# Optimal hole pitch at fixed open fraction

## Question

A rigid diaphragm moves normal to itself above a fixed, perforated backplate of thickness $t$. A gas film of thickness $h$ separates them. The backplate has circular holes of radius $a$, and each hole drains a cell of area $\pi b^2$. The ratio $r=a/b$ is fixed, with $0<r<1$. Find the cell radius $b$ that minimises the damping coefficient per area, find the minimum, and evaluate both for a silicon microphone backplate in air.

## Premises and conventions

1. The diaphragm approaches the backplate with uniform speed $v>0$. Its displacement is small compared with $h$, so $h$ is constant in the formulas.
2. The gas is Newtonian with viscosity $\mu$ and is treated as incompressible. Its inertia is neglected, and it does not slip at walls.
3. Each cell is replaced by a circle of equal area, with no flow across its rim $\rho=b$. Here $\rho$ is the distance from the hole axis.
4. In the film, $h\ll b-a$. To leading order the pressure depends on $\rho$ alone, and its gradient balances the shear across the film.
5. In the hole, the flow has the developed Poiseuille profile over the whole length $t$. Additional losses at the two ends are excluded.
6. Pressure $p$ is measured relative to the ambient pressure behind the backplate. Over the hole mouth it has the uniform value $p_a$, and it is continuous at $\rho=a$.

The damping coefficient is $c=F/v$, where $F$ is the gas force opposing the motion. The dissipated power is $Fv=cv^2$, so least loss at given $v$ means least $c$. The open fraction is

$$\varphi=\frac{\pi a^2}{\pi b^2}=r^2 .$$

Fixing $r$ therefore fixes the open fraction, while $b$ sets the scale of the hole pattern.

## Step 1: Pressure gradient in the film

Let $z$ run from the backplate ($z=0$) to the diaphragm ($z=h$), and let $u$ be the outward radial velocity. Premise 4 gives

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{dp}{d\rho},\qquad u(0)=u(h)=0 .$$

Two integrations and the wall conditions give

$$u=-\frac{1}{2\mu}\frac{dp}{d\rho}\,z(h-z).$$

Since $\int_0^h z(h-z)\,dz=h^3/6$, the inward volume flow through a cylinder of radius $\rho$ is

$$Q(\rho)=-2\pi\rho\int_0^h u\,dz=\frac{\pi\rho h^3}{6\mu}\frac{dp}{d\rho}.$$

The film volume between $\rho$ and $b$ shrinks at the rate $\pi(b^2-\rho^2)v$. No gas crosses the rim, so incompressibility requires $Q(\rho)=\pi(b^2-\rho^2)v$. Equating the two expressions yields

$$\frac{dp}{d\rho}=\frac{6\mu v}{h^3}\,\frac{b^2-\rho^2}{\rho},\qquad a<\rho<b. \tag{1}$$

## Step 2: Pressure at the hole mouth

In the hole, $w(\rho)$ is the axial velocity away from the film. The pressure falls linearly from $p_a$ to zero over the length $t$:

$$\frac{\mu}{\rho}\frac{d}{d\rho}\left(\rho\frac{dw}{d\rho}\right)=-\frac{p_a}{t}.$$

Regularity on the axis and $w(a)=0$ select

$$w=\frac{p_a}{4\mu t}(a^2-\rho^2).$$

The volume flow through the hole is therefore

$$Q_h=\int_0^a 2\pi\rho\,w\,d\rho=\frac{\pi a^4}{8\mu t}\,p_a .$$

The diaphragm also covers the hole mouth, so it displaces gas over the full cell area. Hence $Q_h=\pi b^2v$, and

$$p_a=\frac{8\mu t\,b^2v}{a^4}. \tag{2}$$

## Step 3: Force on one cell

At the diaphragm the tangential velocity vanishes everywhere. Incompressibility then makes the normal derivative of the normal velocity zero there, so the normal viscous stress vanishes and the normal force comes from pressure:

$$F=\pi a^2p_a+\int_a^b2\pi\rho\,p\,d\rho .$$

Integrate by parts, using $-\pi(b^2-\rho^2)$ as the antiderivative of $2\pi\rho$. The boundary term is $\pi(b^2-a^2)p_a$, so

$$F=\pi b^2p_a+\int_a^b\pi(b^2-\rho^2)\frac{dp}{d\rho}\,d\rho .$$

Insert (1) and (2), and substitute $\rho=bx$ in the integral:

$$F=\frac{8\pi\mu t\,b^4v}{a^4}+\frac{6\pi\mu v\,b^4}{h^3}\int_r^1\frac{(1-x^2)^2}{x}\,dx .$$

Define $G$ as half of this last integral. Expanding the square gives

$$G=\frac12\int_r^1\left(\frac1x-2x+x^3\right)dx
=-\frac12\ln r-\frac38+\frac{r^2}{2}-\frac{r^4}{8}. \tag{3}$$

The integrand $(1-x^2)^2/x$ is positive for $r<x<1$, so $G>0$. The cell's damping coefficient is

$$c_{\rm cell}=\frac{12\pi\mu G b^4}{h^3}+\frac{8\pi\mu t\,b^4}{a^4}.$$

## Step 4: Damping per area

Let the area $A$ be filled by identical cells. Their number is $A/(\pi b^2)$, and their forces add at the common speed $v$. With $a=rb$,

$$\frac cA=\frac{c_{\rm cell}}{\pi b^2}
=\underbrace{\frac{12\mu G}{h^3}\,b^2}_{\text{film}}
+\underbrace{\frac{8\mu t}{r^4}\,\frac1{b^2}}_{\text{holes}} . \tag{4}$$

At fixed $r$, a larger cell raises the film term and lowers the hole term.

## Step 5: Minimisation

Write $X=b^2$, $\alpha=12\mu G/h^3$ and $\beta=8\mu t/r^4$. Both coefficients are positive and independent of $X$. Completing the square gives

$$\alpha X+\frac{\beta}{X}
=\left(\sqrt{\alpha X}-\sqrt{\frac{\beta}{X}}\right)^2+2\sqrt{\alpha\beta}.$$

The square is nonnegative and vanishes at the single positive value $X=\sqrt{\beta/\alpha}$. This is therefore the global minimum of (4) over $b>0$, and the film and hole terms are equal there. Since $b^4=X^2=\beta/\alpha$,

$$\boxed{\,b_{\rm opt}^4=\frac{2\,t\,h^3}{3\,r^4G}\,}$$

The minimum value is $2\sqrt{\alpha\beta}=2\mu\sqrt{96\,tG/(h^3r^4)}$. Because $\sqrt{96}=4\sqrt6$,

$$\boxed{\,\left(\frac cA\right)_{\min}=8\mu\sqrt{\frac{6\,t\,G}{h^3r^4}}\,}$$

The viscosity scales the minimum damping but cancels from the optimal cell radius.

## Step 6: Pitch and detuning

Let the holes form a triangular lattice with centre-to-centre pitch $P$. Its primitive vectors have length $P$ and enclose an angle of 60°, so the cell area is $\sqrt3P^2/2$. Equating this to $\pi b^2$ gives

$$P_{\rm opt}=\sqrt{\frac{2\pi}{\sqrt3}}\;b_{\rm opt}.$$

Now let $P=qP_{\rm opt}$ at the same open fraction. Then $b^2=q^2b_{\rm opt}^2$. The two terms of (4), equal at the optimum, are multiplied by $q^2$ and $q^{-2}$:

$$\frac{c/A}{(c/A)_{\min}}=\frac12\left(q^2+\frac1{q^2}\right).$$

Doubling or halving the optimal pitch thus multiplies the damping by $17/8$.

## Numerical illustration

Take a silicon backplate of thickness $t=$ 20 µm, a gap $h=$ 2 µm and an open fraction $\varphi=$ 0.1. The silicon acts as a rigid wall. Air is represented by a model gas with an assumed viscosity $\mu=$ 1.8 × 10⁻⁵ Pa s.

**Geometry factor.** The radius ratio is $r=\sqrt\varphi=$ 0.316, and (3) gives $G=$ 0.249.

**Optimal dimensions.** The boxed formula for $b_{\rm opt}$ gives:

- cell radius $b_{\rm opt}=$ 14.4 µm
- hole radius $a=rb_{\rm opt}=$ 4.55 µm
- triangular-lattice pitch $P_{\rm opt}=$ 27.4 µm

The leading-order formulas are evaluated here at $h/(b-a)=$ 0.203 and $a/t=$ 0.227.

**Damping.** The film and the holes contribute 1390 Pa s/m and 1390 Pa s/m respectively. Their sum agrees with the boxed minimum:

$(c/A)_{\min}=$ 2790 Pa s/m.

This damping value belongs to the model gas with the assumed viscosity. At the same open fraction, doubling the pitch to 54.8 µm would raise it to 5920 Pa s/m.

Step 5 is illustrated by plotting the damping per area (4) and its two terms against the cell radius $b$, with $t=$ 20 µm, $h=$ 2 µm, $\varphi=$ 0.1 and $\mu=$ 1.8 × 10⁻⁵ Pa s held fixed. The film term rises with $b$ and the hole term falls; they cross at $b_{\rm opt}=$ 14.4 µm, where their sum is least.

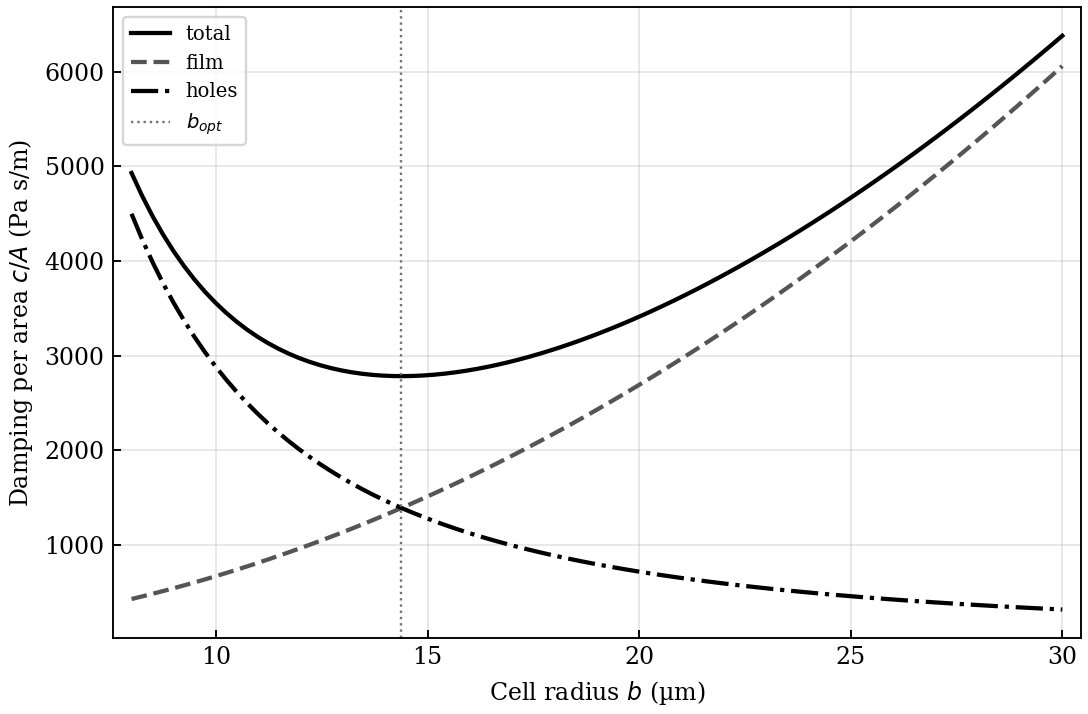

